# Appendix: Usable width of an astigmatism-corrected ring field

**Conventions.** The field vector $\mathbf h$ lies in the wafer plane and starts at the optical axis; its length $h$ is the image height. The pupil vector $\boldsymbol\rho$ has length $\rho=\sin\theta/\mathrm{NA}$, where $\theta$ is the angle of a ray to the axis on the wafer side, so that the pupil is the full disc $0\le\rho\le1$. The angle $\varphi$ is measured in the pupil from the direction of $\mathbf h$. The wavefront error $W$ is an optical path length. The projection optics are centred on one axis, with rotational symmetry and mirror symmetry about every plane through it. The image space is vacuum.

## Problem 1. Field dependence of astigmatism

Assume that $W$ is a smooth function of $\mathbf h$ and $\boldsymbol\rho$. Find the form of the part that is quadratic in $\rho$ and varies as $\cos2\varphi$, up to fourth order in $h$.

**Solution.** The symmetries allow $W$ to depend on the two vectors through the scalars $h^2$, $\mathbf h\cdot\boldsymbol\rho$ and $\rho^2$. The terms quadratic in $\boldsymbol\rho$ are therefore

$$W_2=f(h^2)\,\rho^2+g(h^2)\,(\mathbf h\cdot\boldsymbol\rho)^2 .$$

With $\mathbf h\cdot\boldsymbol\rho=h\rho\cos\varphi$ and $\cos^2\varphi=(1+\cos2\varphi)/2$, this becomes

$$W_2=\left[f+\tfrac12h^2g\right]\rho^2+\tfrac12h^2g\,\rho^2\cos2\varphi .$$

The first term is a focus error that depends on the image height. The second is astigmatism, with the coefficient $C(h)=\tfrac12h^2g(h^2)$. Expanding $\tfrac12g(h^2)=A+Bh^2+\dots$ gives, up to fourth order,

$$C(h)=Ah^2+Bh^4 .$$

The factor $h^2$ makes the astigmatism vanish on the axis. From here on, the series is taken to end at $h^4$, and the focus term and all other aberrations are taken to be corrected, so that

$$W=C(h)\,\rho^2\cos2\varphi .$$

## Problem 2. From an image requirement to a tolerance on the coefficient

The root-mean-square wavefront error over the pupil may not exceed $\sigma_t$. Find the tolerance $W_t$ on $|C|$. Find also the axial distance between the two line foci, to leading order in NA.

**Solution.** The mean of $W$ over the pupil vanishes, because $\cos2\varphi$ averages to zero over a full turn. The variance is

$$\sigma^2=\frac{C^2}{\pi}\int_0^{2\pi}\cos^2 2\varphi\,d\varphi\int_0^1\rho^5\,d\rho=\frac{C^2}{\pi}\cdot\pi\cdot\frac16=\frac{C^2}{6}.$$

The condition $\sigma\le\sigma_t$ is therefore the same as

$$|C|\le W_t,\qquad W_t=\sqrt6\,\sigma_t .$$

For the line foci, let the observation plane move by $z$ along the axis. Apart from a constant, the path changes in magnitude by

$$|z|\,(1-\cos\theta)=|z|\left(1-\sqrt{1-\mathrm{NA}^2\rho^2}\right)\simeq\tfrac12|z|\,\mathrm{NA}^2\rho^2 .$$

Choose the direction of positive $z$ such that the path change is $-\tfrac12z\,\mathrm{NA}^2\rho^2$. In pupil components $\rho_x=\rho\cos\varphi$ and $\rho_y=\rho\sin\varphi$, the total error is

$$\left(C-\tfrac12z\,\mathrm{NA}^2\right)\rho_x^2-\left(C+\tfrac12z\,\mathrm{NA}^2\right)\rho_y^2 .$$

A transverse ray displacement is proportional to the derivative of this error with respect to the matching pupil component. All displacements along $x$ vanish at $\tfrac12z\,\mathrm{NA}^2=C$, and all displacements along $y$ vanish at $\tfrac12z\,\mathrm{NA}^2=-C$. The line foci are thus separated by

$$\Delta z=\frac{4|C|}{\mathrm{NA}^2}.$$

## Problem 3. The corrected ring and the slope across it

Let $A$ and $B$ be non-zero. Find when $C$ vanishes at a height $h_0>0$, and expand $C$ about that height.

**Solution.** For $h>0$, the equation $h^2(A+Bh^2)=0$ requires $h^2=-A/B$. A real solution exists if $A$ and $B$ have opposite signs, and it is

$$h_0=\sqrt{-A/B}.$$

By rotational symmetry this height is a full circle in the field. Substituting $B=-A/h_0^2$ gives the coefficient in terms of $A$ and the ring radius:

$$C(h)=Ah^2\left(1-\frac{h^2}{h_0^2}\right).$$

Set $h=h_0+x$. The two powers are

$$h^2=h_0^2+2h_0x+x^2,\qquad \frac{h^4}{h_0^2}=h_0^2+4h_0x+6x^2+\frac{4x^3}{h_0}+\frac{x^4}{h_0^2},$$

and their difference, multiplied by $A$, is

$$C(h_0+x)=-A\left(2h_0x+5x^2+\frac{4x^3}{h_0}+\frac{x^4}{h_0^2}\right).$$

The slope on the ring is $C'(h_0)=-2Ah_0$. The second-order term alone would have the slope $+2Ah_0$ there; the fourth-order term contributes $-4Ah_0$. The balance thus removes the value of the astigmatism and reverses its slope, while the magnitude of the slope stays the same.

## Problem 4. Width of a narrow ring

Find the full radial width $w$ over which $|C|\le W_t$ around $h_0$, to first order in $W_t$.

**Solution.** To first order in $x$, the condition reads

$$2|A|h_0|x|\le W_t .$$

It holds from $x=-W_t/(2|A|h_0)$ to $x=+W_t/(2|A|h_0)$. The full width is the distance between these edges:

$$\boxed{\,w=\frac{W_t}{|A|\,h_0}\,}$$

The tolerance $W_t$ bounds the magnitude of $C$, so the coefficient runs between $-W_t$ and $+W_t$ across the ring. This range is twice the tolerance, which cancels the factor of two in the slope.

Inserting $h_0=\sqrt{|A|/|B|}$ gives the same width in terms of the two coefficients,

$$w=W_t\,\frac{|B|^{1/2}}{|A|^{3/2}} .$$

At a fixed ring radius, halving $|A|$ doubles the width, provided that $B=-A/h_0^2$ is halved with it. The relative width is the dimensionless number

$$t=\frac{w}{h_0}=\frac{W_t}{|A|h_0^2},$$

which compares the tolerance with the second-order astigmatism that the fourth-order term cancels on the ring.

## Problem 5. Edges of the ring without linearisation

Find the edges from the full polynomial, the condition for a ring separate from the field centre, and the leading correction to $w$.

**Solution.** With $u=h^2/h_0^2$ the condition $|C|\le W_t$ becomes

$$|u(1-u)|\le t .$$

Between the axis and the ring, $u(1-u)$ has its maximum $1/4$ at $u=1/2$. For $t<1/4$ the tolerance is exceeded there, and the permitted field consists of a central disc and a separate ring. For $t\ge1/4$ the disc and the ring join.

Take $t<1/4$. The inner edge of the ring is the larger root of $u(1-u)=t$, and the outer edge is the positive root of $u(u-1)=t$:

$$u_{\rm in}=\frac{1+\sqrt{1-4t}}2,\qquad u_{\rm out}=\frac{1+\sqrt{1+4t}}2 .$$

Both edges follow from one function,

$$G(t)=\sqrt{\frac{1+\sqrt{1+4t}}2},\qquad h_{\rm in}=h_0\,G(-t),\qquad h_{\rm out}=h_0\,G(t).$$

The inner square root expands as $\sqrt{1+4t}=1+2t-2t^2+4t^3+\dots$, so $G^2=1+q$ with $q=t-t^2+2t^3+\dots$. Using $\sqrt{1+q}=1+q/2-q^2/8+q^3/16+\dots$ and collecting powers gives

$$G(t)=1+\frac t2-\frac{5t^2}8+\frac{21t^3}{16}+\dots$$

The difference of the edges keeps the odd powers, and their mean keeps the even ones:

$$h_{\rm out}-h_{\rm in}=w\left(1+\frac{21}8t^2+\dots\right),\qquad \frac{h_{\rm out}+h_{\rm in}}2=h_0\left(1-\frac58t^2+\dots\right).$$

The width has no correction of relative order $t$. The curvature of $C$ moves both edges inwards by the same amount at second order, which shifts the ring and leaves its width unchanged at that order.

## Problem 6. From the ring to a scanning slit

The wafer moves along $y$ at constant speed $v$. The slit lies in the half $y>0$ of a ring $r_1\le h\le r_2$ and covers $|x|\le X/2$ with $X<2r_1$, where $x$ and $y$ are now Cartesian field coordinates. On each line of constant $x$ it fills one interval of the same length $s$, and its irradiance is uniform. Find the largest possible $s$.

**Solution.** A wafer point crosses the slit in the time $s/v$. With uniform irradiance $E$ it receives the dose $Es/v$, independent of $x$; this is the purpose of a constant $s$.

On the line $x=0$, the upper half of the ring occupies $r_1\le y\le r_2$. This sets the bound $s\le r_2-r_1$.

The bound can be reached. Start from the inner arc $y_1(x)=\sqrt{r_1^2-x^2}$ and fill the interval from $y_1$ to $y_1+s$ on each line. A point $(x,\,y_1+p)$ with $0\le p\le s$ has

$$h^2=x^2+(y_1+p)^2=r_1^2+2py_1+p^2 .$$

Since $0<y_1\le r_1$, this lies between $r_1^2$ and $(r_1+p)^2$. The point is inside the ring whenever $r_1+s\le r_2$. Hence

$$s_{\max}=r_2-r_1 .$$

The radial width of the ring is the greatest scan length of a constant-dose slit. The slit constructed here has inner and outer edges that are arcs of equal radius $r_1$, displaced along the scan direction.

## Problem 7. Margin for an error of the balance

A slit of scan length $s<w$ occupies heights within $|h-h_0|\le s/2$. The coefficient $A$ changes by $\delta$ while $B$ stays fixed. Find the largest $|\delta|$, of either sign, for which $|C|\le W_t$ holds throughout this range of heights.

**Solution.** The changed coefficient is $C(h)+\delta h^2$, where $C$ is the balanced polynomial of Problem 3. For a sign of $\delta$ that is not known in advance, the largest magnitude at height $h$ is $|C(h)|+|\delta|h^2$.

Compare the heights $h_0(1+e)$ and $h_0(1-e)$ with $0<e<1$. In units of $|A|h_0^2$, the balanced magnitudes are $(1+e)^2(2e+e^2)$ and $(1-e)^2(2e-e^2)$. The first exceeds the second by

$$10e^2+2e^4>0 .$$

The term $|\delta|h^2$ is also larger at the outer height. Outside the ring radius both terms grow with $h$. The outer limit $r=h_0+s/2$ is therefore the worst height, and the condition there is

$$|A|r^2\left(\frac{r^2}{h_0^2}-1\right)+|\delta|r^2\le W_t .$$

Solving for the change gives

$$|\delta|\le\delta_{\max}=\frac{W_t}{r^2}-|A|\left(\frac{r^2}{h_0^2}-1\right),\qquad r=h_0+\frac s2,$$

provided that the right-hand side is positive. Equality is reached when $\delta$ has the sign opposite to $A$. With $W_t=|A|h_0w$, the first order in $w/h_0$ and $s/h_0$ is

$$\delta_{\max}\simeq|A|\,\frac{w-s}{h_0}.$$

The margin is thus set by the part of the ring width that the slit leaves unused.

## Problem 8. A six-mirror scanner

A six-mirror scanner has NA = 0.25, a corrected ring of radius 30 mm at the wafer and a field 26 mm wide across the scan. The model assumes an rms tolerance $\sigma_t$ = 0.2 nm for astigmatism, a scan length $s$ = 1.5 mm and the following contributions $A_j$ of the mirrors to $A$.

| Mirror | Assumed $A_j$ (nm/mm$^2$) |
|---|---|
| 1 | 0.05 |
| 2 | −0.07 |
| 3 | 0.04 |
| 4 | −0.03 |
| 5 | 0.06 |
| 6 | −0.042 |

Find (a) the usable ring width, (b) whether the slit fits, and (c) the relative error permitted in every $A_j$ if the errors may have any signs and $B$ stays fixed.

**Solution.**

**(a) Ring width.** The third-order wavefront contributions of the surfaces of a centred system add, so

$$A=\sum_{j=1}^6A_j ,$$

which is 0.0080 nm/mm$^2$. A zero at the stated radius requires $B=-A/h_0^2$, or −8.89 × 10⁻⁶ nm/mm$^4$.

The tolerance on the coefficient is $W_t=\sqrt6\,\sigma_t$ = 0.490 nm. At this limit the line foci are 31.4 nm apart, by the leading-order formula of Problem 2.

The slope of $C$ across the ring has the magnitude $2|A|h_0$ = 0.480 nm/mm. The narrow-ring formula gives

$$w=\frac{W_t}{|A|h_0},$$

which is **2.04 mm**. The relative width is $t$ = 0.0680, below the value 1/4 at which the ring would join the central disc.

Where in the field does the astigmatism stay within the tolerance? The plot shows the balanced coefficient $C(h)$ for $A$ = 0.0080 nm/mm$^2$ and $h_0$ = 30 mm, with the limits $\pm W_t$ at $\pm$0.490 nm. The curve lies between the limits in a central disc and again in a narrow ring around $h_0$, where it falls steeply through zero; between these two regions it rises to 1.80 nm.

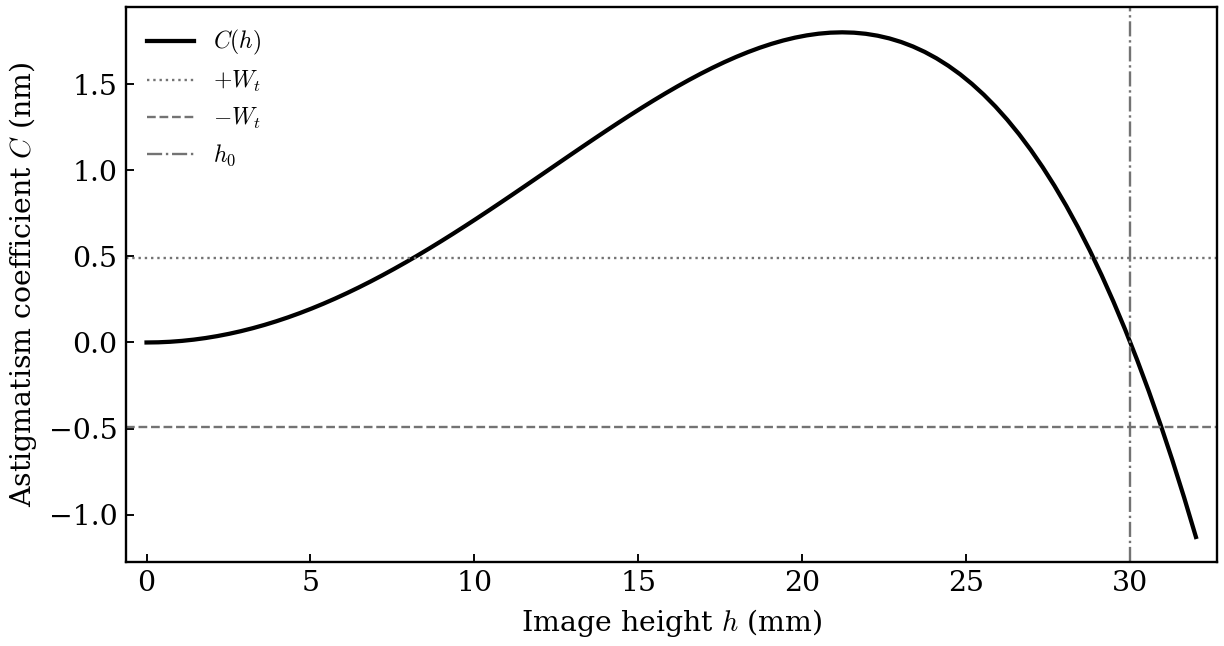

The full polynomial gives these edges:

| Quantity | Value (mm) |
|---|---|
| Inner edge $h_{\rm in}$ | 28.88 |
| Outer edge $h_{\rm out}$ | 30.94 |
| Width $h_{\rm out}-h_{\rm in}$ | 2.07 |
| Narrow-ring width $w$ | 2.04 |

The two widths differ by 1.3 %, and the correction $21t^2/8$ of Problem 5 predicts 1.2 %.

**(b) Slit.** Let the inner arc have the radius $r_1=h_0-s/2$ = 29.25 mm. By Problem 6, the slit then stays at or below the height $h_0+s/2$ = 30.75 mm. Both limits lie between the edges in the table, so the slit fits. Its outer corners, at half the field width from the centre line, have the height 30.60 mm.

**(c) Mirror contributions.** The outer limit of the slit sets the margin of Problem 7, $\delta_{\max}$ = 1.13 × 10⁻⁴ nm/mm$^2$. If every contribution has a relative error of magnitude at most $\varepsilon$, then

$$|\delta|\le\varepsilon\sum_{j=1}^6|A_j| ,$$

with equality when all errors have the full relative magnitude $\varepsilon$ and change $A$ in the same direction. The sum of magnitudes is 0.292 nm/mm$^2$, which is 36.5 times $|A|$. The permitted relative error is

$$\varepsilon_{\max}=\frac{\delta_{\max}}{\sum_j|A_j|},$$

or 0.0387 %. The cancellation among the mirrors makes $|A|$ small and the ring wide; the same cancellation makes the permitted error of each contribution smaller than the permitted relative error of the sum, $\delta_{\max}/|A|$ = 1.41 %.

With the assumed coefficients, the usable ring at the wafer is thus 2.04 mm wide, and a slit of 1.5 mm scan length uses 73.5 % of that width.